\section*{Generation lifetime and the most effective defect level: response of junction retention leakage}

\subsection*{Result}

A depleted semiconductor region contains defects of density $N_t$ with one level $E_t$. Write $\Delta=E_t-E_i$, where $E_i$ is the intrinsic Fermi level, and $x=\Delta/kT$. The capture coefficients for electrons and holes are $c_n$ and $c_p$, and the capture lifetimes are $\tau_{n0}=1/(c_nN_t)$ and $\tau_{p0}=1/(c_pN_t)$. With free carrier densities $n=p=0$, the steady rate of pair generation per volume is
\begin{equation}
G=\frac{n_i}{\tau_g},\qquad \tau_g=\tau_{p0}e^{x}+\tau_{n0}e^{-x}. \label{eq:tau}
\end{equation}
At fixed temperature and fixed capture lifetimes, the generation lifetime $\tau_g$ is smallest for
\begin{equation}
\Delta_m=\frac{kT}{2}\ln\frac{\tau_{n0}}{\tau_{p0}},\qquad \tau_{g,\min}=2\sqrt{\tau_{n0}\tau_{p0}}. \label{eq:min}
\end{equation}
The response to small changes follows from two shares of $\tau_g$,
\begin{equation}
w_p=\frac{\tau_{p0}e^{x}}{\tau_g},\qquad w_n=\frac{\tau_{n0}e^{-x}}{\tau_g},\qquad w_p+w_n=1, \label{eq:shares}
\end{equation}
through
\begin{equation}
\frac{\partial\ln G}{\partial\ln c_p}=w_p,\qquad
\frac{\partial\ln G}{\partial\ln c_n}=w_n,\qquad
kT\,\frac{\partial\ln G}{\partial\Delta}=-(w_p-w_n). \label{eq:resp}
\end{equation}
The activation energy, defined as $E_a=-\mathrm{d}\ln G/\mathrm{d}(1/kT)$, is
\begin{equation}
E_a=\frac{E_g}{2}+\frac{3}{2}kT+\Delta\,(w_p-w_n). \label{eq:ea}
\end{equation}
For a level far from $E_i$ on the scale of $kT$, at fixed capture lifetimes, the last term tends to $|\Delta|$.

The premises are as follows. Each defect exchanges one electron at a time with either band. Carriers leave the region as soon as they are emitted. The emission coefficients keep their equilibrium values, and the carrier statistics are nondegenerate. For the temperature response, $c_n$, $c_p$, $N_t$, $E_g$ and $\Delta$ are constant, and both bands have the same effective density of states $N\propto T^{3/2}$. Then $E_i$ lies at midgap and $n_i=N e^{-E_g/2kT}$.

\subsection*{Proof}

\textbf{Emission coefficients.} Let $f$ be the probability that a defect holds its electron. Take $E_t$ as the Fermi energy at which $f=1/2$ in equilibrium, so that $f/(1-f)=e^{(E_F-E_t)/kT}$. Detailed balance with the conduction band requires $c_n n(1-f)=e_n f$, where $e_n$ is the electron emission coefficient. Inserting $n=n_ie^{(E_F-E_i)/kT}$, and treating holes in the same way, gives
\begin{equation}
e_n=c_n n_i e^{x},\qquad e_p=c_p n_i e^{-x}. \label{eq:emission}
\end{equation}
A level nearer the conduction band emits electrons faster and holes more slowly.

\textbf{Generation rate.} With $n=p=0$ there is no capture of free carriers. A filled defect emits an electron at the rate $e_n$; an empty one emits a hole at the rate $e_p$ and is filled again. The steady state has $e_nf=e_p(1-f)$, hence $f=e_p/(e_n+e_p)$ and
\begin{equation}
G=N_te_nf=\frac{N_t}{1/e_n+1/e_p}. \label{eq:cycle}
\end{equation}
The denominator is the mean duration of one cycle: the mean wait $1/e_n$ for the electron plus the mean wait $1/e_p$ for the hole. Inserting \eqref{eq:emission} gives \eqref{eq:tau}. The shares $w_n$ and $w_p$ are therefore the fractions of the cycle spent waiting for electron and hole emission.

\textbf{Most effective level.} With $x_m=\Delta_m/kT=\frac12\ln(\tau_{n0}/\tau_{p0})$, the two terms of $\tau_g$ combine to
\begin{equation}
\tau_g=2\sqrt{\tau_{n0}\tau_{p0}}\,\cosh(x-x_m). \label{eq:cosh}
\end{equation}
The hyperbolic cosine has its single minimum, equal to 1, at $x=x_m$. This proves \eqref{eq:min}. There the two waits are equal.

\textbf{Responses.} The lifetime $\tau_{p0}$ is proportional to $1/c_p$ and enters only the first term of $\tau_g$, so $\partial\ln\tau_g/\partial\ln c_p=-w_p$. The same argument for $c_n$ gives $-w_n$. Differentiation with respect to $x$ gives $\partial\ln\tau_g/\partial x=w_p-w_n=\tanh(x-x_m)$. Since $G=n_i/\tau_g$, equations \eqref{eq:resp} follow.

\textbf{Activation energy.} Put $\beta=1/kT$. Then $n_i\propto\beta^{-3/2}e^{-\beta E_g/2}$, which contributes $E_g/2+3/(2\beta)$ to $E_a$. The lifetime contributes $\mathrm{d}\ln\tau_g/\mathrm{d}\beta=\Delta(w_p-w_n)$, and the sum is \eqref{eq:ea}. For $\Delta>0$ the last term equals $|\Delta|-2|\Delta|w_n$; for $\Delta<0$ it equals $|\Delta|-2|\Delta|w_p$. The share that is subtracted falls exponentially with $|\Delta|/kT$, so its product with $|\Delta|$ vanishes for large $|\Delta|$.

\subsection*{Question}

The storage node of a model DRAM cell loses charge by generation in its depleted junction. The junction is at 360 K and has these assumed parameters:
\begin{itemize}
\item gap 1.1 eV and effective density of states 2 × 10¹⁹ cm$^{-3}$ in each band at the reference temperature 300 K;
\item defect density 5 × 10¹⁶ cm$^{-3}$ and level $\Delta=$ 0.12 eV, above $E_i$;
\item capture coefficients $c_n=$ 10⁻⁸ cm$^3$/s and $c_p=$ 4 × 10⁻⁸ cm$^3$/s;
\item junction area $A=$ 2500 nm$^2$ and depletion width $W=$ 40 nm;
\item a tolerable loss of $M=$ 6000 elementary charges.
\end{itemize}
Each generated pair removes one elementary charge from the node, and other leakage paths are left out of the model. The time-averaged current and the retention time are
\begin{equation}
I=qGAW,\qquad t_r=\frac{M}{GAW}, \label{eq:ret}
\end{equation}
where $q$ is the elementary charge and $G$, $A$ and $W$ are held constant during the loss.

Predict the sign and size of the change in $I$ for each of the following changes, made one at a time from the starting state:
\begin{enumerate}
\item[(a)] the level moves down to $\Delta=$ 0.06 eV;
\item[(b)] the electron capture coefficient $c_n$ doubles;
\item[(c)] the hole capture coefficient $c_p$ doubles;
\item[(d)] the level is mirrored, from $\Delta$ to $-\Delta$;
\item[(e)] the temperature rises to 380 K.
\end{enumerate}

\subsection*{Answer by reasoning}

The level lies above $E_i$, so an empty defect waits long for hole emission. In the starting state this wait takes up 99.8 \% of the cycle, and the electron wait takes up 0.174 \%. Hole emission is the bottleneck. Each response is estimated by keeping the longer of the two waits in each state, before and after the change, and dropping the shorter one.

\textbf{(a) The current rises.} A lower level is closer to the valence band, and hole emission speeds up by the factor $e^{(\Delta-\Delta')/kT}$, where $\Delta'$ is the new position. This factor is 6.92. The electron wait grows at the same time, so the current rises by less than this factor.

\textbf{(b) The current rises, but by very little.} A larger $c_n$ also raises $e_n$, by detailed balance. It halves the electron wait, which was a small share of the cycle. The relative increase of the current is
\begin{equation}
\frac{w_n/2}{1-w_n/2}<w_n .
\end{equation}
The estimated factor is therefore 1.

\textbf{(c) The current nearly doubles.} This change halves the wait that fills most of the cycle. The electron wait remains as it was, so the factor stays below 2.

\textbf{(d) The current falls.} The distance from $E_i$ is unchanged, but the bottleneck is now electron emission. The long wait is governed by $\tau_{n0}$ in place of $\tau_{p0}$, and the estimated factor is $\tau_{p0}/\tau_{n0}=c_n/c_p=$ 0.250. Equation \eqref{eq:min} gives the same sign: the most effective position lies 21.5 meV above $E_i$, and mirroring takes the level farther away from it.

\textbf{(e) The current rises.} Both $n_i$ and the hole emission factor $e^{-x}$ grow with temperature. With the bottleneck value $E_a\approx E_g/2+\frac32kT+|\Delta|$, taken at the starting temperature, the activation energy is 0.717 eV. For the new temperature $T'$ the estimated factor is
\begin{equation}
\exp\!\left[E_a\left(\frac{1}{kT}-\frac{1}{kT'}\right)\right],
\end{equation}
which is 3.37.

\subsection*{Answer by calculation}

The intrinsic density at the starting temperature is 5.25 × 10¹¹ cm$^{-3}$. The capture lifetimes are $\tau_{n0}=$ 2.00 ns and $\tau_{p0}=$ 0.500 ns, and \eqref{eq:tau} gives $\tau_g=$ 24.0 ns. The junction generates 2190 pairs per second. Its current is 3.51 × 10⁻¹⁶ A and its retention time is 2.74 s.

Both terms of \eqref{eq:tau} are now kept for each change. For (e), $n_i$ and $\tau_g$ are evaluated anew at the higher temperature. The retention time varies as the inverse of the current.

\begin{center}
\begin{tabular}{lccc}
Change & Estimated factor in $I$ & Calculated factor in $I$ & New $t_r$ (s)\\
\hline
(a) level moved down & 6.92 & 6.40 & 0.428\\
(b) $c_n$ doubled & 1 & 1.00087 & 2.74\\
(c) $c_p$ doubled & 2 & 1.997 & 1.37\\
(d) level mirrored & 0.250 & 0.2504 & 10.9\\
(e) temperature raised & 3.37 & 3.38 & 0.811
\end{tabular}
\end{center}

The calculated signs agree with the reasoning. In (a) the electron wait has grown to 7.71 \% of the new cycle, which is why the calculated factor lies below the estimate.

Equation \eqref{eq:cosh} also limits what a shift of the level can do. From the starting state, no shift at this temperature can raise the current by more than the factor $\cosh(x-x_m)=$ 12.0. That factor is reached at $\Delta_m$, and a level moved farther down lowers the current again.

The temperature response depends on the level position as well. If the defect had its level fixed at the value of $\Delta_m$ for the starting temperature, the temperature rise in (e) would multiply its current by 2.76, compared with 3.38 for the off-centre level. The off-centre defect generates less at both temperatures, but its current rises by the larger factor because its activation energy contains the additional term $\Delta(w_p-w_n)$.

The leakage current peaks slightly above $E_i$ and falls steeply on both sides, and the temperature rise multiplies it by a larger factor far from the peak than at the peak. The curves show $I$ on a logarithmic scale against the level position $\Delta$ at 360 K and 380 K, with $\tau_{n0}=$ 2.00 ns, $\tau_{p0}=$ 0.500 ns and the other junction parameters held at their starting values.

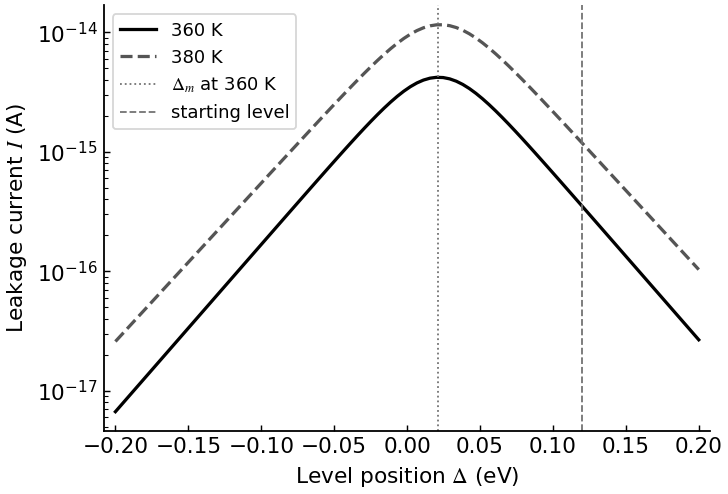

